# Optimal truncation of the adiabatic series: a wrong attempt in $t$ and its repair

## Common ground

**Lecturer:** Fix the conventions first. The sweep is

$$H=\tfrac12\begin{pmatrix}\Delta&V\\V&-\Delta\end{pmatrix},\qquad \Delta=\Delta_0\tanh(t/T),$$

with $V,\Delta_0,T>0$ constant. The gap is $E=E_+-E_-=\sqrt{\Delta^2+V^2}$, and $\cos\theta=\Delta/E$, $\sin\theta=V/E$. The eigenvectors are $u_+=(\cos\frac\theta2,\sin\frac\theta2)$ and $u_-=(-\sin\frac\theta2,\cos\frac\theta2)$. Write $\psi=e^{-iw/2\hbar}(x\,u_++y\,u_-)$ with $w=\int_0^tE\,dt'$.

**Student:** Then the Schrödinger equation gives

$$\dot x=\tfrac12\dot\theta\,y,\qquad \dot y=\tfrac{iE}{\hbar}\,y-\tfrac12\dot\theta\,x .$$

I start in $u_+$ and expand $x=\sum_n\hbar^nx_n$, $y=\sum_n\hbar^ny_n$ with $x_0=1$, $y_0=0$, and $x_n(-\infty)=0$ for $n\ge1$:

$$\dot x_n=\tfrac12\dot\theta\,y_n,\qquad y_{n+1}=-\frac iE\left(\dot y_n+\tfrac12\dot\theta\,x_n\right).$$

**Lecturer:** Cut both series after order $n$. The first equation still holds, and the second is missed by $iE\hbar^ny_{n+1}$. Per unit of the phase $w/\hbar$, this leftover drive has size

$$k_n=\hbar^{n+1}|y_{n+1}| .$$

Call it the $n$-th superadiabatic coupling.

## The attempt in $t$ (wrong)

**Student:** Near $t=0$ the gap is $V$, so I take $1/E$ outside the derivatives. I also drop $x_n$ for $n\ge1$:

$$y_{n+1}\approx\tfrac12\left(\frac{-i}{V}\right)^{n+1}\frac{d^n\dot\theta}{dt^n}\qquad\text{(wrong)}.$$

The gap vanishes at $t_c=iT\arctan(V/\Delta_0)$. Since $\dot\theta=-V\dot\Delta/E^2$ and $E^2\approx2iV\dot\Delta(t_c)(t-t_c)$, there is a pole, $\dot\theta\approx i/[2(t-t_c)]$. Hence at $t=0$

$$k_n\approx\frac{n!}{4}\left(\frac{\hbar}{V|t_c|}\right)^{n+1}\qquad\text{(wrong)}.$$

It is least near $n=V|t_c|/\hbar$, where it is of order $e^{-V|t_c|/\hbar}$ up to a power.

## The symptom

**Student:** A factorial, a least term, an exponential. What is there to object to?

**Lecturer:** The exponent. Let $\Delta_0\to\infty$ at fixed rate $\alpha=\Delta_0/T$, so that $\Delta\to\alpha t$. Your exponent becomes $V|t_c|/\hbar\to V^2/(\hbar\alpha)$. For this linear sweep the Landau–Zener formula gives the transition amplitude the size $e^{-\pi V^2/(4\hbar\alpha)}$.

**Student:** One is a coupling, the other an amplitude. Why should they match?

**Lecturer:** The exact solution minus the truncated one obeys the same linear equations plus the leftover drive. Without the drive these equations preserve $|x|^2+|y|^2$. The truncated $y$ vanishes at both ends of the sweep, because $\dot\theta$ does. Therefore

$$|y(+\infty)|\le\int k_n\,\frac{dw}{\hbar}.$$

Your $k_n$, integrated, is $e^{-V^2/(\hbar\alpha)}$ times a power of $V^2/(\hbar\alpha)$. Because $1>\pi/4$, for small $\hbar\alpha/V^2$ that drive is too weak to produce the Landau–Zener amplitude.

## The faulty line

**Student:** So dropping $x_n$ was the mistake?

**Lecturer:** No, that changes a constant, as we shall see. The faulty step is

$$\left(\frac1E\frac{d}{dt}\right)^n\to\frac1{V^n}\frac{d^n}{dt^n}.$$

The late terms are governed by the neighbourhood of $t_c$, and there $E\propto(t-t_c)^{1/2}$ goes to zero. Each true step raises the singularity by the power $3/2$ in $t-t_c$; yours raises it by 1.

## The mended derivation

**Student:** Could I keep $t$ and carry those half-integer powers?

**Lecturer:** You could, but $\frac1E\frac{d}{dt}=\frac{d}{dw}$ removes them. With $\theta_w=d\theta/dw$,

$$\frac{dx_n}{dw}=\tfrac12\theta_w\,y_n,\qquad y_{n+1}=-i\left(\frac{dy_n}{dw}+\tfrac12\theta_w\,x_n\right).$$

Near the crossing $w-w_c\propto(t-t_c)^{3/2}$, so $d\ln(t-t_c)=\frac23\,d\ln(w-w_c)$ and

$$\theta_w\approx\frac{i}{3(w-w_c)} .$$

**Student:** My pole had the factor $i/2$, also free of parameters. What makes $w$ better?

**Lecturer:** In $w$ the recursion contains no gap, so the pole fixes the late terms by itself. Insert $y_n=b_n(w-w_c)^{-n}$ and $x_n=a_n(w-w_c)^{-n}$. For $n\ge1$ the first equation gives $a_n=-ib_n/(6n)$, and the second gives

$$b_{n+1}=in\left(1-\frac1{36n^2}\right)b_n,\qquad b_1=\tfrac16 .$$

The term $1/(36n^2)$ is all that $x_n$ contributes. By Euler's sine product,

$$\frac{|b_{n+1}|}{n!}\to\frac16\,\frac{\sin(\pi/6)}{\pi/6}=\frac1{2\pi}.$$

Thus one crossing contributes, for large $n$,

$$k_n\approx\frac{n!}{2\pi}\left(\frac{\hbar}{|w-w_c|}\right)^{n+1}.$$

**Student:** But $\theta_w$ is more than its pole.

**Lecturer:** Its expansion proceeds in steps of $(w-w_c)^{2/3}$. The next term has the power $-1/3$, and its $n$-th derivative is smaller than that of the pole by order $n^{-2/3}$. The premise is that $w_c$ and its mirror image $w_c^*$ are the crossings nearest to $w=0$. At $w=0$ their leading contributions have equal size; they add for even $n$ and cancel for odd $n$. I therefore quote the share of one crossing.

**Student:** And where do I stop?

**Lecturer:** At $w=0$ put $N=|w_c|/\hbar$. The late form satisfies $k_n/k_{n-1}=n/N$: it falls while $n<N$ and grows once $n>N$. Stirling's formula at $n\approx N\gg1$ gives

$$k_{\min}\approx\frac{e^{-N}}{\sqrt{2\pi N}},\qquad N=\frac{|w_c|}{\hbar}.$$

For the tanh sweep, set $t=iT\arctan u$:

$$|w_c|=T\int_0^{V/\Delta_0}\frac{\sqrt{V^2-\Delta_0^2u^2}}{1+u^2}\,du=\frac{\pi T}{2}\left(\sqrt{V^2+\Delta_0^2}-\Delta_0\right).$$

In the linear limit $|w_c|/\hbar\to\pi V^2/(4\hbar\alpha)$, which is the Landau–Zener exponent. The symptom is gone.

## The size of the error

**Student:** Does it matter for an actual pulse?

**Lecturer:** Take a model electron shared by two gate-defined dots in a semiconductor, with assumed values $V=$ 0.04 meV, $\Delta_0=$ 0.06 meV and $T=$ 400 ps.

| | Attempt in $t$ (wrong) | Derivation in $w$ |
|---|---|---|
| Exponent | 14.3 | 11.6 |
| Order of the least term | 14 | 11 |
| Least coupling $k_n$ | 1.03 × 10⁻⁷ | 1.11 × 10⁻⁶ |

The last row uses each column's own factorial formula at $w=0$, with one crossing counted.

The plot below shows these two late-term formulas against the order $n$ for $V=$ 0.04 meV, $\Delta_0=$ 0.06 meV and $T=$ 400 ps, with $n!$ continued smoothly between the integers and the least terms marked. Both fall and then grow, but the attempt in $t$ turns later and reaches a lower minimum.

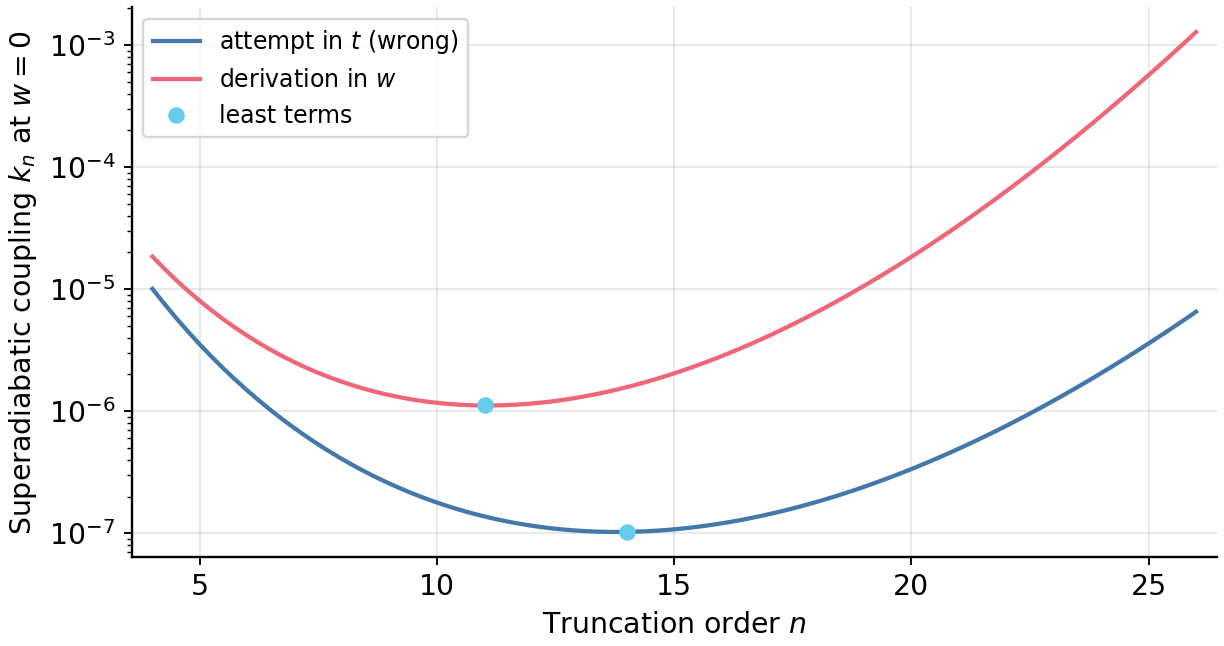

**Student:** The exponents differ by a modest amount.

**Lecturer:** They sit in an exponential. The factor $e^{-V|t_c|/\hbar}$ is too small by a factor of 15.4, and with the prefactors your least coupling is too small by a factor of 10.9. The sign of the error is fixed: on the way from $0$ to $t_c$ the gap falls from $V$ to zero, so $|w_c|<V|t_c|$. Freezing the gap at $V$ makes the sweep look more adiabatic than it is.